## Appendix: Ordering temperature from the disordered-local-moment susceptibility

**Model.** For fcc Ni, take as premise that the self-consistent moment of the disordered-local-moment (DLM) state collapses to zero. The grand potential $\Omega$ then has no dependence on moment directions, and the orientational theory gives no ordering. A constraint therefore imposes rigid moments $\mu$ = 0.57 $\mu_B$, the compiled spin moment (Ekholm 2018). Their directions $\mathbf e_i$ interact, without spin-orbit coupling, as

$$\Omega=\Omega_0-\sum_{i\neq j}J_{ij}\,\mathbf e_i\cdot\mathbf e_j ,$$

each pair counted twice. An assumed $J_1$ = 6 meV couples the 12 nearest neighbours. With $J(\mathbf q)=\sum_jJ_{ij}e^{i\mathbf q\cdot(\mathbf R_j-\mathbf R_i)}$, the maximum is $J(0)=12J_1$ = 72.0 meV.

Let $\mathbf m_i=\langle\mathbf e_i\rangle$ for independent sites, and define $S^{(2)}_{ij}=-\partial^2\langle\Omega\rangle/\partial m_i^z\partial m_j^z$ at $\mathbf m=0$, transformed like $J_{ij}$.

### Wrong attempt

*This attempt contains an error, and its ordering temperature is wrong.*

The susceptibility is $\chi(\mathbf q)=\mu^2/[3k_BT-S^{(2)}(\mathbf q)]$. The coefficient of $\mathbf e_i\cdot\mathbf e_j$ in the sum is $-J_{ij}$, so

$$S^{(2)}(\mathbf q)=J(\mathbf q).$$

Hence $k_BT_c=J(0)/3$ and $T_c$ = 279 K.

### Symptom

At 400 K the attempt gives $\chi(\mathbf q)>0$ for every $\mathbf q$, so $\mathbf m=0$ should be a local minimum of the free energy. A small uniform $m$ changes the interaction energy per site by $-J(0)m^2$. For the site distribution $P\propto e^{\boldsymbol\lambda\cdot\mathbf e}$, with $m=\coth\lambda-1/\lambda$, the entropy cost is

$$k_BT\left[\lambda m-\ln\frac{\sinh\lambda}{\lambda}\right]\simeq\tfrac32k_BTm^2 .$$

The total coefficient of $m^2$ is $\tfrac32k_BT-J(0)$ = −20.3 meV. It is negative, so $\mathbf m=0$ is unstable.

### Faulty line

The error is $S^{(2)}=J$. Since $\langle\Omega\rangle=\Omega_0-\sum_{i\ne j}J_{ij}\mathbf m_i\cdot\mathbf m_j$ contains both $(i,j)$ and $(j,i)$, differentiation gives

$$S^{(2)}_{ij}=J_{ij}+J_{ji}=2J_{ij},\qquad S^{(2)}(\mathbf q)=2J(\mathbf q).$$

### Mended derivation

With the trial Hamiltonian $H_0=-\sum_i\mathbf h_i\cdot\mathbf e_i$, the Feynman-Bogoliubov bound is $F\le\langle\Omega\rangle_0-TS_0$, where $S_0$ is the orientational entropy. In fields $\mathbf B_i$, to second order, the bound changes by

$$\Delta F=\sum_i\left(\tfrac32k_BTm_i^2-\mu\,\mathbf m_i\cdot\mathbf B_i\right)-\tfrac12\sum_{ij}S^{(2)}_{ij}\mathbf m_i\cdot\mathbf m_j .$$

Stationarity gives $3k_BT\mathbf m_i-\sum_jS^{(2)}_{ij}\mathbf m_j=\mu\mathbf B_i$. A lattice transform yields

$$\chi(\mathbf q)=\frac{\mu^2}{3k_BT-S^{(2)}(\mathbf q)}=\frac{\mu^2}{3k_BT-2J(\mathbf q)} .$$

On cooling, the first divergence is at $k_BT_c=\max_{\mathbf q}S^{(2)}(\mathbf q)/3=2J(0)/3$, so $T_c$ = 557 K.

At what temperature does each relation make the state $\mathbf m=0$ unstable to uniform order? The plot shows $\mu^2/\chi(0)=3k_BT-S^{(2)}(0)$ against temperature for $J_1$ = 6 meV: on cooling, the correct line reaches zero at 557 K, the faulty one only at 279 K. At 400 K the two lines have opposite signs, and only the correct one is negative, in agreement with the instability found from the free energy.

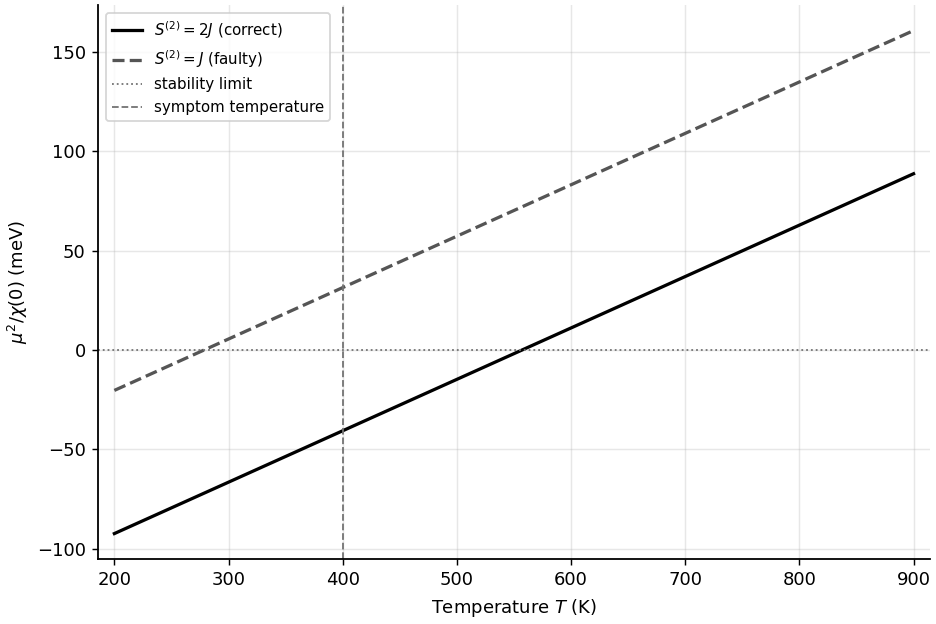

For an electronic $\Omega$, the coherent-potential approximation (CPA) supplies $\langle\Omega\rangle$. Without spin-orbit coupling, a site in a spin-scalar medium scatters as $X(\mathbf e)=\tfrac12(X_\uparrow+X_\downarrow)+\tfrac12(X_\uparrow-X_\downarrow)\,\boldsymbol\sigma\cdot\mathbf e$. Averaging over the sphere leaves $\tfrac12(X_\uparrow+X_\downarrow)$, so the CPA condition $\langle X\rangle=0$ is that of a 50-50 up-down alloy.

### Size of the error

For the constrained Ni model, the attempt halves $T_c$, an error of 279 K. At 900 K the correct $\chi(0)$ is 2.12 × 10⁻⁴ $\mu_B$/T per atom; the attempt gives 0.552 times this value. If the constraint is removed and the moment collapses, $S^{(2)}$ and $J$ both vanish, and neither relation gives a finite ordering temperature.